# Two electrons in a parabolic dot: a closed-form ground state with a Coulomb cusp

## The model and its units

Take two conduction electrons in an isotropic, three-dimensional parabolic dot inside a model semiconductor. Each electron has the effective mass $m^*$, the relative permittivity $\varepsilon_r$ is uniform, and the Hamiltonian does not act on spin:

$$
H=\sum_{i=1}^{2}\left(-\frac{\hbar^2}{2m^*}\nabla_i^2+\frac{m^*\omega^2r_i^2}{2}\right)+\frac{e^2}{4\pi\varepsilon_0\varepsilon_r r_{12}} .
$$

Here $r_i$ is the distance of electron $i$ from the trap centre and $r_{12}=|\mathbf r_1-\mathbf r_2|$. Measure lengths in $a^*$ and energies in $E^*$, where

$$
a^*=\frac{4\pi\varepsilon_0\varepsilon_r\hbar^2}{m^*e^2},\qquad E^*=\frac{\hbar^2}{m^*a^{*2}} .
$$

Choose the trap frequency so that $\hbar\omega=E^*/2$. In these units $\omega=1/2$, the spring constant is $k=\omega^2=1/4$, and

$$
H=-\tfrac12(\nabla_1^2+\nabla_2^2)+\tfrac18(r_1^2+r_2^2)+\frac1{r_{12}} .
$$

Two electrons in vacuum are the case $m^*=m_e$, $\varepsilon_r=1$, for which the units become the bohr and the hartree.

**Result.** The ground state, up to normalisation, and its energy are

$$
\psi=\left(1+\frac{r_{12}}2\right)e^{-(r_1^2+r_2^2)/4},\qquad E=2 .
$$

The spatial function is symmetric under exchange of the electrons, so it is combined with the antisymmetric spin singlet.

## Route 1: separate the coordinates and sum a series

**Step 1: separate.** Define $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$ and $\mathbf r=\mathbf r_1-\mathbf r_2$, with $r=r_{12}$. Then

$$
\nabla_1=\tfrac12\nabla_R+\nabla_r,\qquad \nabla_2=\tfrac12\nabla_R-\nabla_r,\qquad r_1^2+r_2^2=2R^2+\tfrac12r^2 .
$$

The cross terms cancel in the kinetic energy, and the Hamiltonian splits into two independent parts:

$$
H=\left[-\tfrac14\nabla_R^2+\tfrac14R^2\right]+\left[-\nabla_r^2+\tfrac1{16}r^2+\frac1r\right].
$$

The first bracket is a three-dimensional oscillator of mass 2 and frequency $1/2$. Its ground state is $e^{-R^2/2}$ with energy $3/4$.

**Step 2: remove the Gaussian.** For zero relative angular momentum, write the relative function as $\phi(r)=e^{-r^2/8}f(r)$ and call its energy $\epsilon$. Differentiation gives

$$
\phi''+\frac2r\phi'=e^{-r^2/8}\left[f''+\left(\frac2r-\frac r2\right)f'+\left(\frac{r^2}{16}-\frac34\right)f\right].
$$

The quadratic potential cancels the $r^2/16$ term, leaving

$$
f''+\left(\frac2r-\frac r2\right)f'+\left(\epsilon-\frac34-\frac1r\right)f=0 .
$$

**Step 3: insert a series.** Regularity at $r=0$ permits $f=\sum_{n\ge0}a_nr^n$ with $a_0=1$. The coefficient of $r^{-1}$ gives $2a_1=a_0$, hence $a_1=1/2$. The coefficient of $r^n$ gives

$$
(n+2)(n+3)a_{n+2}=a_{n+1}+\left(\frac n2+\frac34-\epsilon\right)a_n .
$$

Look for a series that ends after the linear term. At $n=0$, the condition $a_2=0$ requires

$$
0=\frac12+\frac34-\epsilon,\qquad\text{so}\qquad \epsilon=\frac54 .
$$

At $n=1$, the bracket is $1/2+3/4-5/4=0$, so $a_3=0$ as well. Two successive zero coefficients make all later ones zero. Thus $f=1+r/2$.

**Step 4: identify the ground state.** The reduced function $u=r\phi$ satisfies $u(0)=0$, is square-integrable and has no zero at $r>0$. Sturm's oscillation theorem for this confining radial problem therefore identifies $\epsilon=5/4$ as the lowest energy at zero angular momentum.

For angular momentum $\ell>0$, the radial energy contains the additional positive term $\ell(\ell+1)\langle r^{-2}\rangle$. The rest of the radial energy is at least $5/4$, so each such state lies higher.

The total ground-state energy is $3/4+5/4=2$. The product of the two functions is

$$
e^{-R^2/2}e^{-r^2/8}\left(1+\frac r2\right)
=e^{-(r_1^2+r_2^2)/4}\left(1+\frac{r_{12}}2\right).
$$

## Route 2: factor the Hamiltonian in all six coordinates

**Step 1: write the energy as a square.** Seek a positive function $\psi=e^{-S}$ and set $\mathbf F_i=\nabla_iS$. Define

$$
\mathbf A_i=\frac{\nabla_i+\mathbf F_i}{\sqrt2},\qquad
\mathbf A_i^\dagger=\frac{-\nabla_i+\mathbf F_i}{\sqrt2}.
$$

The product rule gives

$$
\sum_i\mathbf A_i^\dagger\cdot\mathbf A_i
=-\tfrac12\sum_i\nabla_i^2+\tfrac12\sum_i\left(F_i^2-\nabla_i\cdot\mathbf F_i\right).
$$

This operator equals $H-E$ if the last sum, including its factor $1/2$, equals the total potential minus $E$.

**Step 2: reduce to one function.** Try

$$
S=\tfrac14(r_1^2+r_2^2)-J(r),\qquad g(r)=J'(r),\qquad r=r_{12}.
$$

With $\hat{\mathbf r}=(\mathbf r_1-\mathbf r_2)/r$, the two vector fields are

$$
\mathbf F_1=\tfrac12\mathbf r_1-g\hat{\mathbf r},\qquad
\mathbf F_2=\tfrac12\mathbf r_2+g\hat{\mathbf r}.
$$

Their squares and divergences add to

$$
\sum_iF_i^2=\tfrac14(r_1^2+r_2^2)-rg+2g^2,
\qquad
\sum_i\nabla_i\cdot\mathbf F_i=3-2g'-\frac{4g}{r}.
$$

The trap potential cancels from the matching condition, which becomes

$$
g'+g^2+\frac{2g}{r}-\frac{rg}{2}=\frac1r+\frac32-E .
$$

**Step 3: solve it.** The trial form $g=1/(r+b)$, with $b>0$, makes $g'+g^2=0$. Multiply the remaining equation by $r(r+b)$:

$$
2-\frac{r^2}{2}=r+b+\left(\frac32-E\right)r(r+b).
$$

The constant terms give $b=2$. The quadratic terms give $E=2$. The linear terms then give $0=1-b/2$, which these values satisfy. Integration with $J(0)=0$ yields

$$
J(r)=\ln\left(1+\frac r2\right),
$$

and $e^{-S}$ is the stated wave function.

**Step 4: prove that no state lies lower.** For a smooth function $\varphi$ that vanishes at large distance, integrate by parts outside a small tube $r<\delta$. The field $\mathbf F_i$ stays bounded near coalescence, while the tube's surface shrinks as $\delta^2$. The surface term therefore vanishes as $\delta\to0$, and

$$
\langle\varphi|H|\varphi\rangle-2\langle\varphi|\varphi\rangle
=\sum_i\|\mathbf A_i\varphi\|^2\ge0 .
$$

Taking limits extends this inequality to every state with finite kinetic and trap energy. Equality requires $\nabla_i\varphi=-\mathbf F_i\varphi$ for both electrons, or $\nabla_i(\varphi/\psi)=0$. Hence $\varphi$ is a constant multiple of $\psi$: the spatial ground state is unique.

## What the wave function shows

**At electron coalescence.** Hold $\mathbf R$ fixed. The logarithmic derivative is

$$
\left.\frac1\psi\frac{\partial\psi}{\partial r_{12}}\right|_{r_{12}=0}=\frac12 .
$$

This is Kato's cusp value for the opposite-spin pair in the chosen units. In Route 2 it is $g(0)=1/2$, which balances $2g/r$ against the repulsion $1/r$.

How does the pair factor reshape the relative wave function? The plot shows $\phi(r)\propto(1+r/2)e^{-r^2/8}$ and the Gaussian $e^{-r^2/8}$ alone, both at $\omega=1/2$ and normalised so that $\int_0^\infty r^2\phi^2\,dr=1$. The factor lowers the amplitude at coalescence from 0.531 to 0.244, and the function then rises with a finite slope to a maximum at $r=$ 1.24, whereas the Gaussian starts flat and only falls.

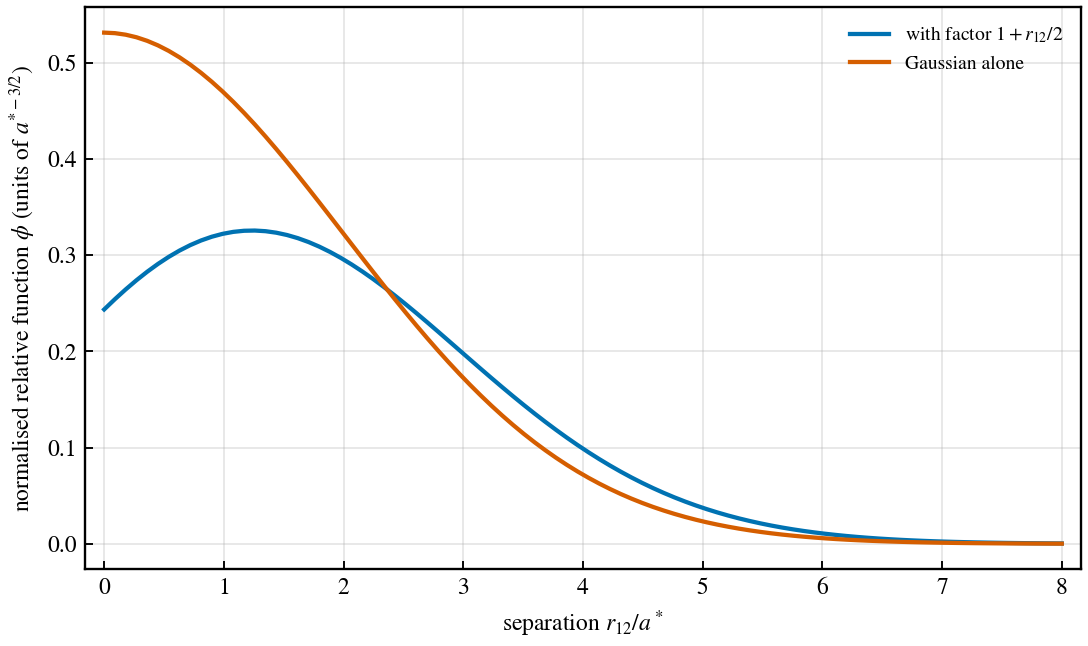

**At the trap centre.** Hold electron 2 at distance $d>0$ from the centre and average over the directions of $\mathbf r_1$. For $r_1<d$, the average of $r_{12}$ is $d+r_1^2/(3d)$, so

$$
\overline\psi=\left(1+\frac d2+\frac{r_1^2}{6d}\right)e^{-(r_1^2+d^2)/4}.
$$

There is no term linear in $r_1$. The smooth trap produces no cusp at its centre.

**The energy cost of omitting the factor.** Use $G=e^{-(r_1^2+r_2^2)/4}$ as a trial function. Its two oscillator energies add to $3/2$, and its mean repulsion is

$$
\left\langle\frac1r\right\rangle_G
=\frac{\int_0^\infty r e^{-r^2/4}\,dr}{\int_0^\infty r^2e^{-r^2/4}\,dr}
=\frac1{\sqrt\pi}.
$$

Its energy is therefore $3/2+1/\sqrt\pi$, or 2.0642 in units of $E^*$. Route 2 gives the same excess above 2 as $\langle(r+2)^{-2}\rangle_G$.

**A model dot in physical units.** Assume $m^*/m_e=$ 0.2 and $\varepsilon_r=$ 10. Then $a^*$ is 2.65 nm and $E^*$ is 54.4 meV. The required $\hbar\omega$ is 27.2 meV, and the two-electron energy is 109 meV, measured from zero for two electrons at the band edge at the trap centre. The Gaussian without the correlation factor lies 3.49 meV above this ground state.

## What each route assumes

Both routes use the nonrelativistic Hamiltonian above, with equal isotropic masses, a harmonic trap at $\omega=1/2$ and uniform dielectric screening.

**Route 1** uses the separation of centre-of-mass and relative motion, regularity at $r=0$, and a series chosen to terminate. Sturm's theorem and the positive angular-momentum term establish that the solution is the ground state.

**Route 2** uses a positive trial function with a Gaussian trap factor and a pair factor, followed by the trial form $g=1/(r+b)$. Integration by parts and the nonnegative sum of squares establish the ground state. This route uses neither separated eigenfunctions, a power series nor Sturm's theorem.